\section*{Remote Fr\"ohlich coupling at a gate oxide: comments with problems}

\paragraph{Conventions.} The elementary charge is $e>0$ and the electron carries $-e$. The vacuum permittivity is $\varepsilon_{\mathrm v}$, and every $\kappa$ is a relative permittivity. The coordinate $z$ is the depth below the plane face of the oxide: the oxide fills $z<0$ and a medium of constant permittivity $\kappa_s>0$ fills $z>0$. Both are treated as half-spaces. In-plane vectors are $\mathbf r$ and $\mathbf q$, with $q=|\mathbf q|>0$, on a periodic area $A$. Fourier components are defined by
\begin{equation}
f_{\mathbf q}=\int d^2r\, f(\mathbf r)e^{-i\mathbf q\cdot\mathbf r},\qquad
f(\mathbf r)=\frac1A\sum_{\mathbf q} f_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}.
\end{equation}
Fields are electrostatic, so retardation is left out, and no mobile carriers screen them. The oxide has one undamped polar mode,
\begin{equation}
\kappa(\omega)=\kappa_\infty+(\kappa_0-\kappa_\infty)\frac{\omega_T^2}{\omega_T^2-\omega^2},\qquad \kappa_0>\kappa_\infty>0, \label{eq:kappa}
\end{equation}
where $\omega_T$ is its transverse frequency. The electron--phonon interaction is written as
\begin{equation}
H_{\mathrm{int}}=\sum_{\mathbf q}M(q)\,e^{i\mathbf q\cdot\mathbf r}\left(a_{\mathbf q}+a^\dagger_{-\mathbf q}\right), \label{eq:hint}
\end{equation}
with the phases of the modes chosen so that $M$ is real. The aim is $M(q)$ for an electron at depth $z$.

\section*{Comment 1. Which frequency belongs to the coupling}

\paragraph{Problem 1.} Find the frequency $\omega_{SO}$ of a free oscillation bound to the interface, and place it relative to the transverse and longitudinal frequencies of the bulk oxide.

\paragraph{Solution.} Inside either medium a bound oscillation has no free charge, and $\kappa\neq0$, so its potential obeys Laplace's equation. A component with in-plane wavevector $\mathbf q$ that decays on both sides and is continuous at $z=0$ has the form
\begin{equation}
\phi(\mathbf r,z)\propto e^{i\mathbf q\cdot\mathbf r}e^{-q|z|}.
\end{equation}
Its normal derivative at the interface is $+q$ times the potential on the oxide side and $-q$ times the potential on the other side. Continuity of the normal displacement, $\kappa\,\partial_z\phi|_{0^-}=\kappa_s\,\partial_z\phi|_{0^+}$, therefore gives
\begin{equation}
\kappa(\omega_{SO})+\kappa_s=0. \label{eq:mode}
\end{equation}
Inserting \eqref{eq:kappa} and solving for the square of the frequency yields
\begin{equation}
\omega_{SO}^2=\omega_T^2\,\frac{\kappa_0+\kappa_s}{\kappa_\infty+\kappa_s}. \label{eq:wso}
\end{equation}
The wavevector has cancelled, so the mode has no dispersion in this geometry.

The bulk longitudinal mode satisfies $\kappa(\omega_L)=0$, hence $\omega_L^2=\omega_T^2\kappa_0/\kappa_\infty$. The difference
\begin{equation}
\kappa_0(\kappa_\infty+\kappa_s)-\kappa_\infty(\kappa_0+\kappa_s)=\kappa_s(\kappa_0-\kappa_\infty)>0
\end{equation}
shows that $\omega_T<\omega_{SO}<\omega_L$. Replacing $\omega_{SO}$ by the bulk longitudinal frequency would thus overstate the phonon energy.

\section*{Comment 2. Where the difference of two reciprocals comes from}

\paragraph{Problem 2.} Split the function $1/[\kappa_s+\kappa(\omega)]$ into a part that does not depend on frequency and a part with a pole at $\omega_{SO}$.

\paragraph{Solution.} Put $\kappa_s+\kappa(\omega)$ over a common denominator and use \eqref{eq:wso}:
\begin{equation}
\kappa_s+\kappa(\omega)=(\kappa_s+\kappa_\infty)\,\frac{\omega_{SO}^2-\omega^2}{\omega_T^2-\omega^2}.
\end{equation}
In the reciprocal, write $\omega_T^2-\omega^2=(\omega_{SO}^2-\omega^2)-(\omega_{SO}^2-\omega_T^2)$. From \eqref{eq:wso},
\begin{equation}
\frac{\omega_{SO}^2-\omega_T^2}{\omega_{SO}^2}=1-\frac{\kappa_s+\kappa_\infty}{\kappa_s+\kappa_0}.
\end{equation}
The result is
\begin{equation}
\frac1{\kappa_s+\kappa(\omega)}=\frac1{\kappa_s+\kappa_\infty}-B\,\frac{\omega_{SO}^2}{\omega_{SO}^2-\omega^2}, \label{eq:split}
\end{equation}
\begin{equation}
B=\frac1{\kappa_s+\kappa_\infty}-\frac1{\kappa_s+\kappa_0}
=\frac{\kappa_0-\kappa_\infty}{(\kappa_s+\kappa_\infty)(\kappa_s+\kappa_0)}. \label{eq:B}
\end{equation}
The first term of \eqref{eq:split} is the response with the ions clamped. The second is the response of the ions, and its weight is $B$. At $\omega=0$ the two terms add up to $1/(\kappa_s+\kappa_0)$, as they must.

\section*{Comment 3. Why the electron sees a sum of permittivities and twice its depth}

\paragraph{Problem 3.} A plane at depth $z$ carries the surface charge component $\sigma_{\mathbf q}$. Find the part of its own potential, in that plane, that is due to the static displacement of the oxide ions.

\paragraph{Solution.} In an unbounded medium $\kappa_s$ the plane produces the potential $\sigma_{\mathbf q}e^{-q|z'-z|}/(2\varepsilon_{\mathrm v}\kappa_sq)$ at depth $z'$. The interface adds a reflected wave that decays into the lower medium:
\begin{equation}
\phi_{\mathbf q}(z')=\frac{\sigma_{\mathbf q}}{2\varepsilon_{\mathrm v}\kappa_s q}\left[e^{-q|z'-z|}+\rho\,e^{-q(z'+z)}\right],\qquad z'>0. \label{eq:reflect}
\end{equation}
In the oxide the potential has the same prefactor times $\tau e^{-qz}e^{qz'}$. Continuity of potential and of normal displacement at $z'=0$ requires
\begin{equation}
1+\rho=\tau,\qquad \kappa_s(1-\rho)=\kappa\,\tau,
\end{equation}
from which
\begin{equation}
\rho=\frac{\kappa_s-\kappa}{\kappa_s+\kappa}=-1+\frac{2\kappa_s}{\kappa_s+\kappa}. \label{eq:rho}
\end{equation}
The oxide enters through the last term alone. Its numerator $2\kappa_s$ cancels the prefactor $1/(2\kappa_s)$ in \eqref{eq:reflect}, which is why no separate factor $1/\kappa_s$ survives in the coupling.

Subtract the clamped-ion potential, with $\kappa=\kappa_\infty$, from the relaxed potential, with $\kappa=\kappa_0$, and set $z'=z$:
\begin{equation}
\phi^{\mathrm{ion}}_{\mathbf q}(z)=-\frac{\sigma_{\mathbf q}}{\varepsilon_{\mathrm v}q}\,B\,e^{-2qz}. \label{eq:phiion}
\end{equation}
One factor $e^{-qz}$ carries the field of the electron to the interface. The other carries the field of the displaced ions back.

\section*{Comment 4. Fixing the strength without quantising a field}

\paragraph{Problem 4.} Obtain $M(q)$ by equating two expressions for the energy gained when the ions relax around a rigid charge.

\paragraph{Solution.} Let a rigid probability density $n(\mathbf r)$ at depth $z$ replace the point electron. The average of $e^{i\mathbf q\cdot\mathbf r}$ is then $n_{\mathbf q}^*$. After the relabelling $\mathbf q\to-\mathbf q$ in the creation term, the Hamiltonian without the zero-point energy is
\begin{equation}
H=\sum_{\mathbf q}\left[\hbar\omega_{SO}a^\dagger_{\mathbf q}a_{\mathbf q}+M\left(n_{\mathbf q}^*a_{\mathbf q}+n_{\mathbf q}a_{\mathbf q}^\dagger\right)\right].
\end{equation}
Completing the square shifts each operator by a number, $b_{\mathbf q}=a_{\mathbf q}+Mn_{\mathbf q}/(\hbar\omega_{SO})$, and leaves the commutators unchanged:
\begin{equation}
H=\sum_{\mathbf q}\hbar\omega_{SO}b^\dagger_{\mathbf q}b_{\mathbf q}-\sum_{\mathbf q}\frac{M^2|n_{\mathbf q}|^2}{\hbar\omega_{SO}}. \label{eq:square}
\end{equation}
The last sum is the relaxation energy in quantum form.

In electrostatic form, a fixed charge in a linear medium has the energy $\frac12\int\sigma\phi\,d^2r$. The oxide electrons are taken to follow at any position of the ions, so the reference state has clamped ions and $\kappa=\kappa_\infty$. With $\sigma_{\mathbf q}=-en_{\mathbf q}$ and \eqref{eq:phiion}, the gain is
\begin{equation}
\Delta E=\frac1{2A}\sum_{\mathbf q}\sigma^*_{\mathbf q}\phi^{\mathrm{ion}}_{\mathbf q}
=-\sum_{\mathbf q}\frac{e^2B}{2\varepsilon_{\mathrm v}Aq}\,e^{-2qz}|n_{\mathbf q}|^2. \label{eq:relax}
\end{equation}
The factor $\frac12$ here is the one that appears in the final coupling.

Equality of two sums does not yet give equality of their terms. Choose the density $n=[1+b\cos(\mathbf q\cdot\mathbf r)]/A$ with $0<b\le1$. Its components at nonzero wavevector are $n_{\pm\mathbf q}=b/2$ and no others. By isotropy the two terms are equal, so the comparison holds at the chosen $q$:
\begin{equation}
\boxed{\;|M(q)|^2=\frac{e^2\hbar\omega_{SO}}{2\varepsilon_{\mathrm v}Aq}\left[\frac1{\kappa_s+\kappa_\infty}-\frac1{\kappa_s+\kappa_0}\right]e^{-2qz}\;} \label{eq:M}
\end{equation}

\paragraph{Check with image charges.} For a point charge $n_{\mathbf q}=1$. Replacing the sum in \eqref{eq:relax} by $A\int d^2q/(2\pi)^2$ gives
\begin{equation}
\Delta E=-\frac{e^2B}{4\pi\varepsilon_{\mathrm v}}\int_0^\infty e^{-2qz}dq=-\frac{e^2B}{8\pi\varepsilon_{\mathrm v}z}.
\end{equation}
The image of the charge has strength $-e\rho$ and lies at distance $2z$, so the image energy is $e^2\rho/(16\pi\varepsilon_{\mathrm v}\kappa_sz)$. By \eqref{eq:rho}, $\rho(\kappa_0)-\rho(\kappa_\infty)=-2\kappa_sB$, and the difference of the two image energies is the same $\Delta E$.

\section*{Comment 5. The same strength from the energy of one quantum}

\paragraph{Problem 5.} Derive \eqref{eq:M} again by requiring that a quantum of the interface mode carry the energy $\hbar\omega_{SO}$.

\paragraph{Solution.} Write the potential operator as
\begin{equation}
\hat\phi=\sum_{\mathbf q}u_q e^{i\mathbf q\cdot\mathbf r}e^{-q|z|}\left(a_{\mathbf q}+a^\dagger_{-\mathbf q}\right),\qquad M(q)=-e\,u_q\,e^{-qz}. \label{eq:u}
\end{equation}
A coherent state of amplitude $\alpha$ in one mode has the energy $\hbar\omega_{SO}|\alpha|^2$ above the ground state. Its mean potential is the real part of a travelling wave with complex amplitude $2u_q\alpha$ at $z=0$.

For a harmonic field of complex amplitude $\mathbf E$ in a lossless dispersive medium, Brillouin's formula gives the cycle-averaged electric energy density $\frac14\varepsilon_{\mathrm v}\,\partial_\omega(\omega\kappa)|\mathbf E|^2$. It contains both the field and the moving ions. The in-plane and normal field components have equal magnitude here, so
\begin{equation}
|\mathbf E|^2=2q^2|2u_q\alpha|^2e^{-2q|z|},\qquad
\int_0^\infty|\mathbf E|^2dz=q\,|2u_q\alpha|^2.
\end{equation}
The other half-space gives the same integral. The magnetic energy vanishes in the electrostatic limit. Adding both sides,
\begin{equation}
\hbar\omega_{SO}|\alpha|^2=\frac{\varepsilon_{\mathrm v}A}{4}\,q\,|2u_q\alpha|^2\left[\kappa+\omega\frac{d\kappa}{d\omega}+\kappa_s\right]_{\omega_{SO}}.
\end{equation}
By the mode condition \eqref{eq:mode}, $\kappa+\kappa_s$ drops out of the bracket, and
\begin{equation}
u_q^2=\frac{\hbar}{\varepsilon_{\mathrm v}Aq\,\kappa'(\omega_{SO})}. \label{eq:uq}
\end{equation}
Differentiating \eqref{eq:kappa} and inserting $\omega_{SO}^2-\omega_T^2=\omega_T^2(\kappa_0-\kappa_\infty)/(\kappa_s+\kappa_\infty)$ gives
\begin{equation}
\kappa'(\omega_{SO})=\frac{2\omega_{SO}(\kappa_s+\kappa_\infty)^2}{(\kappa_0-\kappa_\infty)\,\omega_T^2}=\frac{2}{\omega_{SO}B}, \label{eq:slope}
\end{equation}
where the second form uses \eqref{eq:wso} and \eqref{eq:B}. With \eqref{eq:u} and \eqref{eq:uq} this is again \eqref{eq:M}. By \eqref{eq:uq}, at given $q$ and $A$, a steeper $\kappa(\omega)$ at the crossing means a weaker potential per quantum.

\section*{Comment 6. An electron that is not at a single depth}

\paragraph{Problem 6.} The electron is spread uniformly over a layer of thickness $t$ whose upper face lies a distance $s$ below the oxide. The layer and the gap have permittivity $\kappa_s$. Which factor replaces $e^{-2qz}$?

\paragraph{Solution.} The phonon potential depends on depth as $e^{-qz}$. If the electron stays in the same normal state of motion $\chi(z)$, the matrix element contains the average of this function over $|\chi|^2$. The square is taken afterwards:
\begin{equation}
e^{-2qz}\;\longrightarrow\;\left[\frac1t\int_s^{s+t}e^{-qz}dz\right]^2=e^{-2qs}F(q),\qquad F(q)=\left[\frac{1-e^{-qt}}{qt}\right]^2. \label{eq:F}
\end{equation}
Taking out the value at the middle of the layer gives
\begin{equation}
F(q)=e^{-qt}\left[\frac{\sinh(qt/2)}{qt/2}\right]^2. \label{eq:Fmid}
\end{equation}
Since $\sinh y>y$ for $y>0$, a uniform layer couples more strongly than a charge concentrated in its midplane.

Averaging $e^{-2qz}$ instead would be a different operation. For $s=0$ it gives
\begin{equation}
\frac1t\int_0^te^{-2qz}dz=F(q)\,\frac{qt}{2}\coth\frac{qt}{2},
\end{equation}
which exceeds $F(q)$ because $y\coth y>1$ for $y>0$. That average would describe a random mixture of electrons at fixed depths, not one electron in the state $\chi$.

\section*{Comment 7. From coupling to level width}

\paragraph{Problem 7.} The electron moves in an isotropic parabolic band of mass $m$ and starts at rest at the band minimum. Final states are empty. Find the golden-rule rate $\Gamma$ at which it leaves this state.

\paragraph{Solution.} Emission would put the electron below the band minimum, so absorption remains. The final state has wavevector $\mathbf q$ and energy $\hbar^2q^2/2m=\hbar\omega_{SO}$, hence
\begin{equation}
q_0=\sqrt{\frac{2m\omega_{SO}}{\hbar}}. \label{eq:q0}
\end{equation}
With the thermal occupation $N=[e^{\hbar\omega_{SO}/k_BT}-1]^{-1}$ the golden rule reads
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}N\,\frac{A}{2\pi}\int_0^\infty q\,|M(q)|^2\,\delta\!\left(\frac{\hbar^2q^2}{2m}-\hbar\omega_{SO}\right)dq
=\frac{m N}{\hbar^3}\,A|M(q_0)|^2. \label{eq:golden}
\end{equation}
The delta function has contributed $m/(\hbar^2q_0)$, and its $q_0$ cancels the factor $q$ from the area element. Insert \eqref{eq:M} with the replacement \eqref{eq:F}, and use $m\omega_{SO}/\hbar=q_0^2/2$:
\begin{equation}
\hbar\Gamma=\frac{N e^2B\,q_0}{4\varepsilon_{\mathrm v}}\,F(q_0)\,e^{-2q_0s}. \label{eq:width}
\end{equation}
The area has dropped out. The delta function treats the levels as sharp on the scale of the energy exchanged, so the rate is consistent with its own derivation only if $\hbar\Gamma\ll\hbar\omega_{SO}$. This ratio is a test to make before $\Gamma$ is read as an inverse lifetime.

\section*{Comment 8. A high-permittivity gate on a monolayer}

\paragraph{Problem 8.} A HfO$_2$ gate on monolayer MoS$_2$ over a low-permittivity support is represented by the model of the preceding comments at 300 K. Evaluate the coupling at $q_0$ with the oxide directly on the sheet. Test the golden rule, and find the spacer thickness at which $\hbar\Gamma/\hbar\omega_{SO}$ falls to a chosen limit of 0.1. The spacer has the permittivity of the support.

\paragraph{Data and assumptions.} The compiled lattice constant of 2H-MoS$_2$ is $c=$ 12.294 \AA{} at 300 K (arXiv:1605.07067). Two layers share this period, and the sheet is assigned the thickness $t=c/2$, which is 0.615 nm. The electron is spread uniformly over it. The polarisability of the sheet itself is not modelled: electrostatically the sheet counts as part of the medium $\kappa_s$.

The remaining parameters are assumed. The oxide has $\kappa_0=$ 20, $\kappa_\infty=$ 5 and $\hbar\omega_T=$ 15 meV. The support has $\kappa_s=$ 4, and the band mass is 0.5 free-electron masses. The numbers that follow belong to this model.

\paragraph{Solution.} \emph{Mode and wavevector.} Equation \eqref{eq:wso} gives $\hbar\omega_{SO}=$ 24.5 meV, and \eqref{eq:B} gives $B=$ 0.0694. From \eqref{eq:q0} the wavevector is $q_0=$ 0.567 nm$^{-1}$.

\emph{Coupling.} The layer factor \eqref{eq:F} is $F(q_0)=$ 0.713. It exceeds the midplane value $e^{-q_0t}$ by 1.0 percent. For $s=0$ the coupling follows as
\begin{equation}
A|M(q_0)|^2=\frac{e^2\hbar\omega_{SO}B}{2\varepsilon_{\mathrm v}q_0}F(q_0),
\end{equation}
with the value 0.0194 eV$^2$\,nm$^2$.

\emph{Test of the rate.} The thermal occupation is $N=$ 0.633. Equation \eqref{eq:width} then gives a nominal width $\hbar\Gamma=$ 80.4 meV, which is 3.28 times the phonon energy. The width exceeds the quantum exchanged, so the condition for the golden rule is violated. The matrix element remains the coupling of the model, but the nominal $\Gamma$ is not an inverse lifetime, and a mobility computed from it would lack a basis.

\emph{Spacer.} Since the spacer has permittivity $\kappa_s$, it shifts the sheet to greater depth and leaves $\omega_{SO}$, $B$ and $q_0$ unchanged. Let $g_0$ be the ratio $\hbar\Gamma/\hbar\omega_{SO}$ at $s=0$ and $g_1$ the chosen limit. Solving $g_0e^{-2q_0s}=g_1$ gives
\begin{equation}
s=\frac{1}{2q_0}\ln\frac{g_0}{g_1},
\end{equation}
which is 3.08 nm. At this spacing $A|M(q_0)|^2$ has dropped to 5.90 × 10⁻⁴ eV$^2$\,nm$^2$, and the nominal width is 2.45 meV. The length that governs the decoupling is $1/(2q_0)$, here 0.882 nm: each further spacer thickness of this size lowers the squared coupling at $q_0$ by a factor $\mathrm e$, the base of natural logarithms.

Spacer thickness $s$ is the varied parameter in the plot of $\hbar\Gamma/\hbar\omega_{SO}$, drawn for three temperatures with $\kappa_0=$ 20, $\kappa_\infty=$ 5, $\kappa_s=$ 4, $\hbar\omega_T=$ 15 meV, a band mass of 0.5 free-electron masses and $t=$ 0.615 nm held fixed. On the logarithmic scale the curves are parallel straight lines, and at a lower temperature the chosen limit of 0.1 is reached with a thinner spacer.

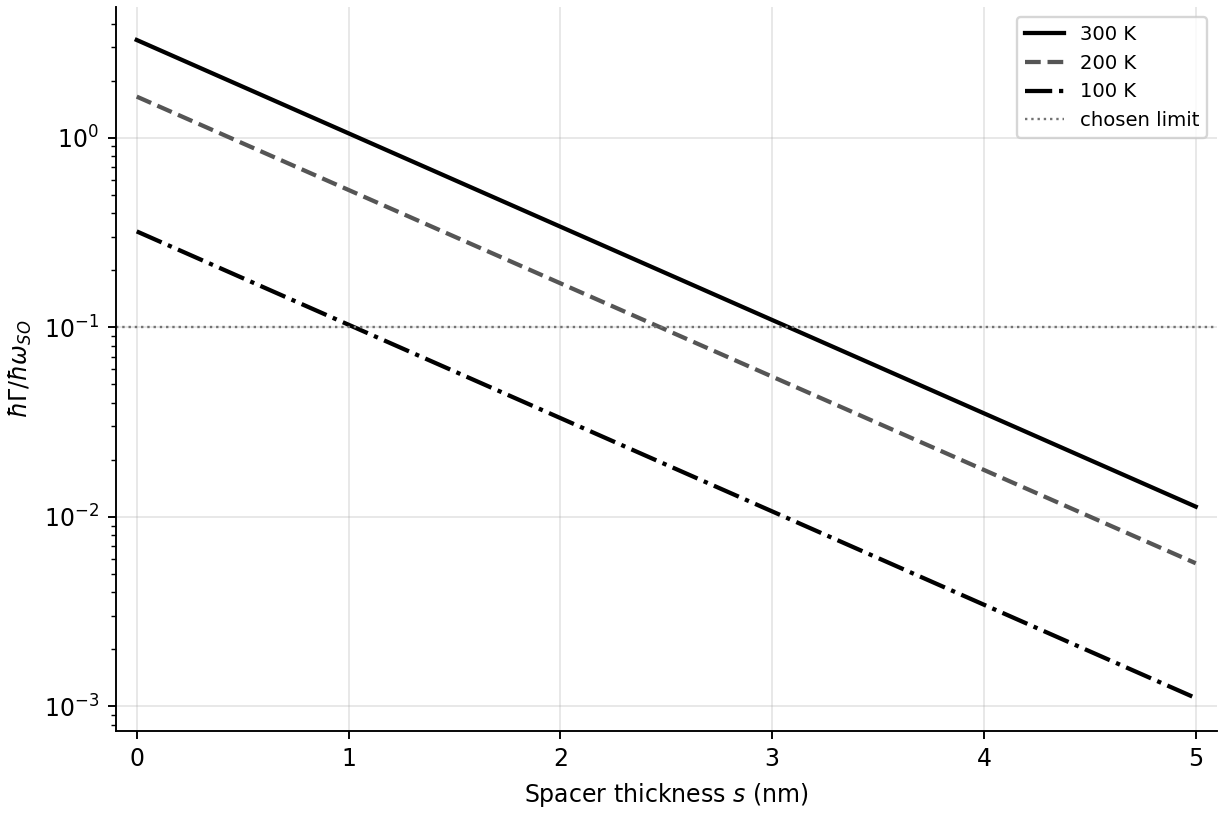

